## Appendix A. The time-dependent virial theorem and the virial of the exchange-correlation potential

### A.1 Premises and definitions

Hartree atomic units are used, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that lengths are in bohr and energies in hartree. A system of $N$ nonrelativistic electrons obeys $i\,\partial_t\Psi=\hat H(t)\Psi$ with

$$
\hat H=\hat T+\hat W+\sum_{i=1}^N v_{\rm ext}(\mathbf r_i,t),\qquad
\hat T=-\frac12\sum_{i=1}^N\nabla_i^2,\qquad
\hat W=\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}. \tag{A1}
$$

The state $\Psi(t)$ is normalised and antisymmetric. Expectation values in it are written without a hat, as $T(t)$ and $W(t)$. The density and the particle current density are

$$
n(\mathbf r_1,t)=N\sum_{\rm spins}\int|\Psi|^2\,d^3r_2\cdots d^3r_N,\qquad
\mathbf j(\mathbf r_1,t)=N\sum_{\rm spins}\int{\rm Im}\,(\Psi^*\nabla_1\Psi)\,d^3r_2\cdots d^3r_N. \tag{A2}
$$

The derivation rests on three premises.

1. The external potential is real and multiplicative, and there is no vector potential. The potential is piecewise continuous in time; at a jump, time derivatives are taken one-sidedly.
2. The state is regular enough, and decays fast enough at large distances, that the integrals below exist and integrations by parts leave no surface terms. The density and the kinetic and interaction energies are continuous in time. The initial state need not be an eigenstate.
3. There is a real multiplicative potential $v_s(\mathbf r,t)$ for which $N$ orthonormal spin orbitals, obeying the Kohn-Sham equations below, reproduce $n(\mathbf r,t)$ throughout the time interval considered. This potential and the Slater determinant $\Phi(t)$ of the orbitals also satisfy premises 1 and 2.

The Kohn-Sham equations are

$$
i\,\partial_t\varphi_k=\Big(-\frac12\nabla^2+v_s\Big)\varphi_k,\qquad
n=\sum_{k=1}^N\sum_{\rm spin}|\varphi_k|^2,\qquad
v_s=v_{\rm ext}+v_H+v_{xc}. \tag{A3}
$$

The last relation defines $v_{xc}$. The Hartree potential and energy are

$$
v_H(\mathbf r,t)=\int\frac{n(\mathbf r',t)}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad
E_H(t)=\frac12\int n\,v_H\,d^3r. \tag{A4}
$$

With the Kohn-Sham kinetic energy $T_s(t)=\langle\Phi|\hat T|\Phi\rangle$, the kinetic correlation energy and the exchange-correlation energy are defined by

$$
T_c(t)=T-T_s,\qquad E_{xc}(t)=T-T_s+W-E_H. \tag{A5}
$$

Both are instantaneous quantities, formed from $\Psi(t)$ and $\Phi(t)$. No functional-derivative relation between $E_{xc}$ and $v_{xc}$ is assumed.

### A.2 First derivative of the second moment

The quantity to be differentiated is the second moment of the density,

$$
I(t)=\int r^2\,n(\mathbf r,t)\,d^3r=\langle\hat I\rangle,\qquad \hat I=\sum_i r_i^2 .
$$

For an operator $\hat A$ without explicit time dependence, the Schrödinger equation and the Hermiticity of $\hat H$ give Ehrenfest's theorem,

$$
\frac{d}{dt}\langle\hat A\rangle=i\,\langle[\hat H,\hat A]\rangle. \tag{A6}
$$

The two potential terms of $\hat H$ are multiplicative and commute with $\hat I$. For the kinetic term, the product rule in three dimensions gives $\nabla^2(r^2f)=r^2\nabla^2f+4\,\mathbf r\cdot\nabla f+6f$ for a function $f$. Summing over the electrons and writing $\hat D=\sum_i\mathbf r_i\cdot\nabla_i$, one finds

$$
i[\hat H,\hat I]=-i\,(2\hat D+3N)=2\hat G,\qquad
\hat G=-i\Big(\hat D+\frac{3N}{2}\Big)=\frac12\sum_i(\mathbf r_i\cdot\hat{\mathbf p}_i+\hat{\mathbf p}_i\cdot\mathbf r_i), \tag{A7}
$$

where $\hat{\mathbf p}_i=-i\nabla_i$. The last form shows that $\hat G$ is Hermitian. Its expectation value is therefore real and equals ${\rm Im}\,\langle\hat D\rangle$, which by (A2) is the first radial moment of the current. Hence

$$
\frac12\frac{dI}{dt}=\langle\hat G\rangle=\int\mathbf r\cdot\mathbf j\,d^3r. \tag{A8}
$$

### A.3 Second derivative: the virial theorem

The operator $\hat G$ has no explicit time dependence, so (A6) applies again, and no time derivative of $v_{\rm ext}$ arises. The constant in $\hat G$ commutes with $\hat H$, which leaves $i[\hat H,\hat G]=[\hat H,\hat D]$. The three terms of $\hat H$ are treated in turn.

**Kinetic energy.** The product rule gives $\nabla^2(\mathbf r\cdot\nabla f)=\mathbf r\cdot\nabla(\nabla^2f)+2\nabla^2f$. Operators belonging to different electrons commute, so

$$
[\hat T,\hat D]=2\hat T .
$$

**External potential.** For a multiplicative operator $M(\mathbf r_1,\dots,\mathbf r_N)$ one has $M\hat Df-\hat D(Mf)=-(\hat DM)f$. Therefore

$$
\Big[\sum_iv_{\rm ext}(\mathbf r_i,t),\hat D\Big]=-\sum_i\mathbf r_i\cdot\nabla_iv_{\rm ext}(\mathbf r_i,t).
$$

This is a one-body operator, with expectation value $-\int n\,\mathbf r\cdot\nabla v_{\rm ext}\,d^3r$.

**Interaction.** The operator $\hat W$ is multiplicative too, and each of its pair terms satisfies

$$
(\mathbf r_i\cdot\nabla_i+\mathbf r_j\cdot\nabla_j)\frac1{|\mathbf r_i-\mathbf r_j|}
=-\frac{(\mathbf r_i-\mathbf r_j)\cdot(\mathbf r_i-\mathbf r_j)}{|\mathbf r_i-\mathbf r_j|^3}
=-\frac1{|\mathbf r_i-\mathbf r_j|}. \tag{A9}
$$

It follows that $[\hat W,\hat D]=\hat W$.

Adding the three contributions and using (A8) gives the **time-dependent virial theorem**,

$$
\boxed{\;\frac12\frac{d^2}{dt^2}\int r^2n\,d^3r=2T+W-\int n\,\mathbf r\cdot\nabla v_{\rm ext}\,d^3r\;} \tag{A10}
$$

In a bound eigenstate of a static Hamiltonian the density is constant. The left side then vanishes, and (A10) reduces to the stationary virial theorem.

### A.4 The Kohn-Sham analogue

By (A3), the determinant $\Phi$ obeys a Schrödinger equation with the Hamiltonian $\hat T+\sum_iv_s(\mathbf r_i,t)$. This has the form (A1) with the interaction removed and $v_{\rm ext}$ replaced by $v_s$. The dependence of $v_s$ on the density does not affect the commutators, because along a given solution $v_s$ is a definite function of $\mathbf r$ and $t$. By premise 3 the steps of Sections A.2 and A.3 can be repeated, with the same density $n$:

$$
\frac12\frac{d^2}{dt^2}\int r^2n\,d^3r=2T_s-\int n\,\mathbf r\cdot\nabla(v_{\rm ext}+v_H+v_{xc})\,d^3r. \tag{A11}
$$

The Hartree term can be evaluated in closed form. Differentiating (A4) under the integral gives

$$
-\int n\,\mathbf r\cdot\nabla v_H\,d^3r=\iint n(\mathbf r,t)\,n(\mathbf r',t)\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^3}\,d^3r\,d^3r'.
$$

Interchanging the integration variables turns the numerator into $-\mathbf r'\cdot(\mathbf r-\mathbf r')$ and leaves the integral unchanged. The average of the two forms has the numerator $\tfrac12|\mathbf r-\mathbf r'|^2$, so that

$$
-\int n\,\mathbf r\cdot\nabla v_H\,d^3r=E_H. \tag{A12}
$$

Equation (A11) thus becomes

$$
\frac12\frac{d^2}{dt^2}\int r^2n\,d^3r=2T_s+E_H-\int n\,\mathbf r\cdot\nabla v_{\rm ext}\,d^3r-\int n\,\mathbf r\cdot\nabla v_{xc}\,d^3r. \tag{A13}
$$

### A.5 The virial of the exchange-correlation potential

The two systems share their density over a whole time interval. The left sides of (A10) and (A13) are therefore equal, and so are the terms containing $v_{\rm ext}$. Subtracting (A13) from (A10) leaves

$$
0=2(T-T_s)+W-E_H+\int n\,\mathbf r\cdot\nabla v_{xc}\,d^3r .
$$

By (A5), $2(T-T_s)+W-E_H=E_{xc}+T_c$. Hence, at each instant at which premises 1 to 3 hold,

$$
\boxed{\;E_{xc}(t)+T_c(t)=-\int n(\mathbf r,t)\,\mathbf r\cdot\nabla v_{xc}(\mathbf r,t)\,d^3r\;} \tag{A14}
$$

The right side is called the virial of $v_{xc}$. It is unchanged when a function of time is added to $v_{xc}$. Three consequences follow.

**Zero net force.** The derivation used no property of the origin, so (A14) also holds with the factor $\mathbf r$ replaced by $\mathbf r-\mathbf d$, for any constant vector $\mathbf d$. The left side does not depend on $\mathbf d$. The difference of the two versions gives $\int n\,\nabla v_{xc}\,d^3r=0$.

**Sudden changes.** Let $v_{\rm ext}$ jump by $\Delta v(\mathbf r)$ at some instant. Since $n$, $T$ and $W$ are continuous, (A10) shows that $\tfrac12\,d^2I/dt^2$ jumps by $-\int n\,\mathbf r\cdot\nabla\Delta v\,d^3r$. The left side of (A14) is continuous, so the virial of $v_{xc}$ does not jump.

**Two electrons in one orbital.** If $\Phi$ is a singlet with one doubly occupied spatial orbital, then $\langle\Phi|\hat W|\Phi\rangle=E_H/2$. The exchange energy, defined as $E_x=\langle\Phi|\hat W|\Phi\rangle-E_H$, is then $-E_H/2$, and the exchange potential is defined as $v_x=-v_H/2$. By (A12), the virial of $v_x$ equals $E_x$. With $E_c=E_{xc}-E_x$ and $v_c=v_{xc}-v_x$, equation (A14) reduces to

$$
E_c(t)+T_c(t)=-\int n\,\mathbf r\cdot\nabla v_c\,d^3r. \tag{A15}
$$

### A.6 Illustration: H⁻ after a sudden change of the nuclear charge parameter

Two electrons move in the potential $v_{\rm ext}=-Z/r$ of a fixed nucleus. At $t=0$ the charge parameter changes from $Z_0$ = 1 to $Z_1$ = 1.2. Since $\mathbf r\cdot\nabla v_{\rm ext}=Z/r$, equation (A10) reads, for $t>0$,

$$
\frac12\frac{d^2I}{dt^2}=2T+W-Z_1U,\qquad U=\int\frac nr\,d^3r. \tag{A16}
$$

Both sides of (A14) and (A16) will be evaluated separately at $t=0^+$.

**Initial state.** The state of H⁻ at $t=0$ is assumed to be a model singlet, and all numbers below belong to this model. Its spatial factor is

$$
\Psi=\frac{f_a(r_1)f_b(r_2)+f_b(r_1)f_a(r_2)}{\sqrt{2(1+S^2)}},\qquad
f_\zeta=\sqrt{\frac{\zeta^3}{\pi}}\,e^{-\zeta r},\qquad
S=\langle f_a|f_b\rangle=\frac{8(ab)^{3/2}}{(a+b)^3}. \tag{A17}
$$

Put $\rho_\zeta=f_\zeta^2$ and $c=(a+b)/2$, so that $f_af_b=S\rho_c$. The density is then

$$
n=\sum_{\zeta}w_\zeta\,\rho_\zeta,\qquad w_a=w_b=\frac1{1+S^2},\qquad w_c=\frac{2S^2}{1+S^2},
$$

where sums run over $a$, $b$ and $c$. By Gauss's law, $\rho_\zeta$ generates the potential $u_\zeta=[1-(1+\zeta r)e^{-2\zeta r}]/r$. Thus $v_H=\sum_\zeta w_\zeta u_\zeta$, and the Coulomb integral of two such densities is

$$
J(\zeta,\eta)=\int\rho_\eta\,u_\zeta\,d^3r=\frac{\zeta\eta\,(\zeta^2+3\zeta\eta+\eta^2)}{(\zeta+\eta)^3}.
$$

The means of $1/r$ and $r^2$ over $\rho_\zeta$ are $\zeta$ and $3/\zeta^2$, and $\langle f_a|-\tfrac12\nabla^2|f_b\rangle=abS/2$. These integrals give

$$
T=\frac{\tfrac12(a^2+b^2)+abS^2}{1+S^2},\qquad
W=\frac{J(a,b)+S^2J(c,c)}{1+S^2},\qquad U=a+b,
$$

$$
E_H=\frac12\sum_{\zeta,\eta}w_\zeta w_\eta\,J(\zeta,\eta),\qquad I(0)=\sum_\zeta\frac{3w_\zeta}{\zeta^2}. \tag{A18}
$$

The exponents are fixed by minimising $E=T+W-Z_0U$. At fixed $q=b/a$ one has $T=a^2\bar T(q)$, $W=a\bar W(q)$ and $U=a\bar U(q)$. The minimum with respect to $a$ lies at $a=(Z_0\bar U-\bar W)/(2\bar T)$, which is the condition

$$
2T+W-Z_0U=0. \tag{A19}
$$

Minimising the remaining function $E=-(Z_0\bar U-\bar W)^2/(4\bar T)$ over $q$ gives $a$ = 1.039 bohr⁻¹, $b$ = 0.2832 bohr⁻¹ and $E$ = -0.51330 hartree.

The Kohn-Sham initial state is chosen as the doubly occupied orbital $\varphi=\sqrt{n/2}$. It has the same density as $\Psi$ and, both functions being real, the same vanishing current. With a prime denoting $\partial/\partial r$, its kinetic energy is $T_s=\int n'^2/(8n)\,d^3r$, which is evaluated by radial quadrature.

| Quantity at $t=0$ | Value | Unit |
|---|---|---|
| $I$ | 33.993 | bohr² |
| $U$ | 1.32245 | bohr⁻¹ |
| $T$ | 0.51330 | hartree |
| $T_s$ | 0.49187 | hartree |
| $W$ | 0.29585 | hartree |
| $E_H$ | 0.70558 | hartree |
| $T_c$ | 0.02143 | hartree |
| $E_{xc}$ | -0.38831 | hartree |

**The potential $v_{xc}$ at $t=0^+$.** Both systems remain spherically symmetric, so their currents are radial. The continuity equation fixes a radial current $j$ through $4\pi r^2j=-\partial_t\int_0^r4\pi s^2n(s,t)\,ds$. The two currents are therefore equal, and equating their right-hand time derivatives at $t=0$, for $r>0$, determines $v_{xc}'$ without use of (A14).

For real $\Psi$, inserting $\partial_t\Psi=-i\hat H\Psi$ into (A2) gives, with $r=r_1$,

$$
\partial_tj=2\int\big[(\hat H\Psi)\,\partial_r\Psi-\Psi\,\partial_r(\hat H\Psi)\big]\,d^3r_2=F_T+F_W-\frac{Z_1n}{r^2}. \tag{A20}
$$

The terms arise as follows. The kinetic operator of electron 2 drops out, because it is Hermitian and commutes with $\partial_r$. That of electron 1 gives, with $\nabla^2f_\zeta=(\zeta^2-2\zeta/r)f_\zeta$,

$$
F_T=\int\big[\Psi\,\partial_r\nabla_1^2\Psi-(\partial_r\Psi)\nabla_1^2\Psi\big]\,d^3r_2
=\frac1{r^2}\sum_\zeta w_\zeta\,\zeta\rho_\zeta+\frac{w_c}{2}(a-b)^2\Big(\frac1r-c\Big)\rho_c .
$$

A multiplicative term $M$ of $\hat H$ contributes $-2\int\Psi^2\,\partial_rM\,d^3r_2$. The nuclear attraction thus gives the last term of (A20), and the repulsion gives

$$
F_W=-\big(w_a\rho_a\,u_b'+w_b\rho_b\,u_a'+w_c\rho_c\,u_c'\big).
$$

The same calculation for the real Kohn-Sham orbital yields

$$
\partial_tj=-n\,(Q+v_s)',\qquad Q=-\frac{\nabla^2\sqrt n}{2\sqrt n}. \tag{A21}
$$

Equating (A20) and (A21), with $v_s'=Z_1/r^2+v_H'+v_{xc}'$, gives

$$
-n\,v_{xc}'=F_T+F_W+n\,v_H'+n\,Q'. \tag{A22}
$$

The charge $Z_1$ has cancelled, in agreement with the continuity of the virial of $v_{xc}$ found in Section A.5.

**Results.** By (A16) and (A19), the change of charge produces

$$
\frac12\frac{d^2I}{dt^2}\bigg|_{0^+}=-(Z_1-Z_0)\,U,
$$

which is -0.26449 hartree. The independent route through (A8), a quadrature of $4\pi r^3\,\partial_tj$ with (A20), gives -0.26449 hartree. Since the initial current vanishes, $I(t)=I(0)-(Z_1-Z_0)Ut^2+o(t^2)$, and the electron cloud begins to contract.

At the same instant, the energies in the table give $E_{xc}+T_c$ = -0.36688 hartree. Quadrature of (A22) gives the virial $-\int4\pi r^3n\,v_{xc}'\,dr$ = -0.36688 hartree, in agreement with (A14). Exchange accounts for $E_x$ = -0.35279 hartree of this value. The remainder, the virial of $v_c$, is -0.01409 hartree. As (A15) requires, it equals the sum of $E_c$ = -0.03552 hartree and $T_c$ = 0.02143 hartree.

Is the virial of $v_c$ small because correlation is weak at every radius? The plot shows the integrand $-4\pi r^3n\,v'$ for $v=v_{xc}$, $v_x$ and $v_c$ at $t=0^+$, in the model state with $Z_0$ = 1, so that the signed area under each curve is the corresponding virial. Near the nucleus the correlation term is comparable to the exchange term, but it turns positive at $r$ = 2.2 bohr, and its inner and outer parts largely cancel, whereas the exchange term is negative throughout.

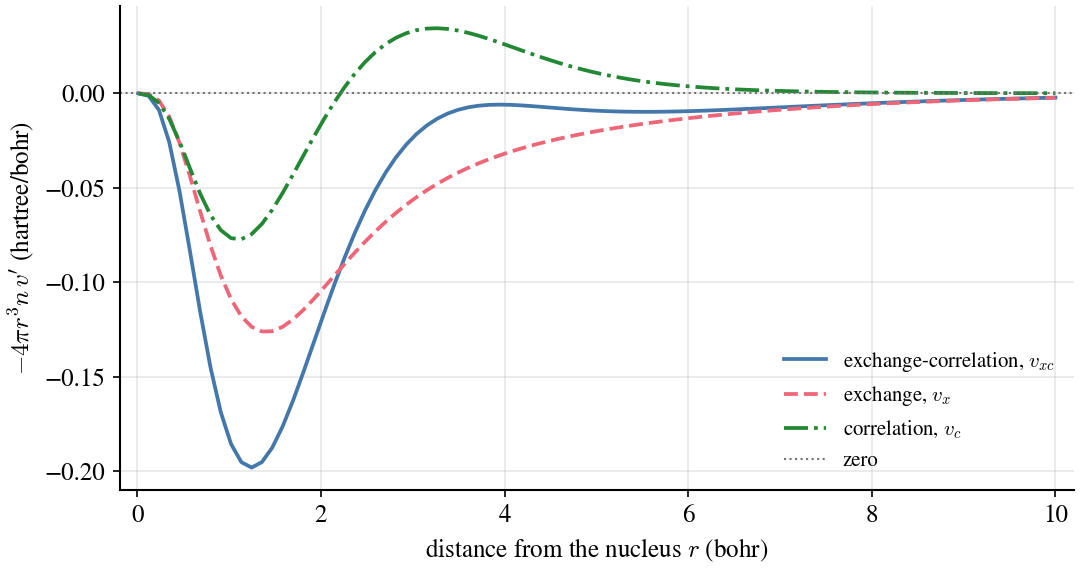

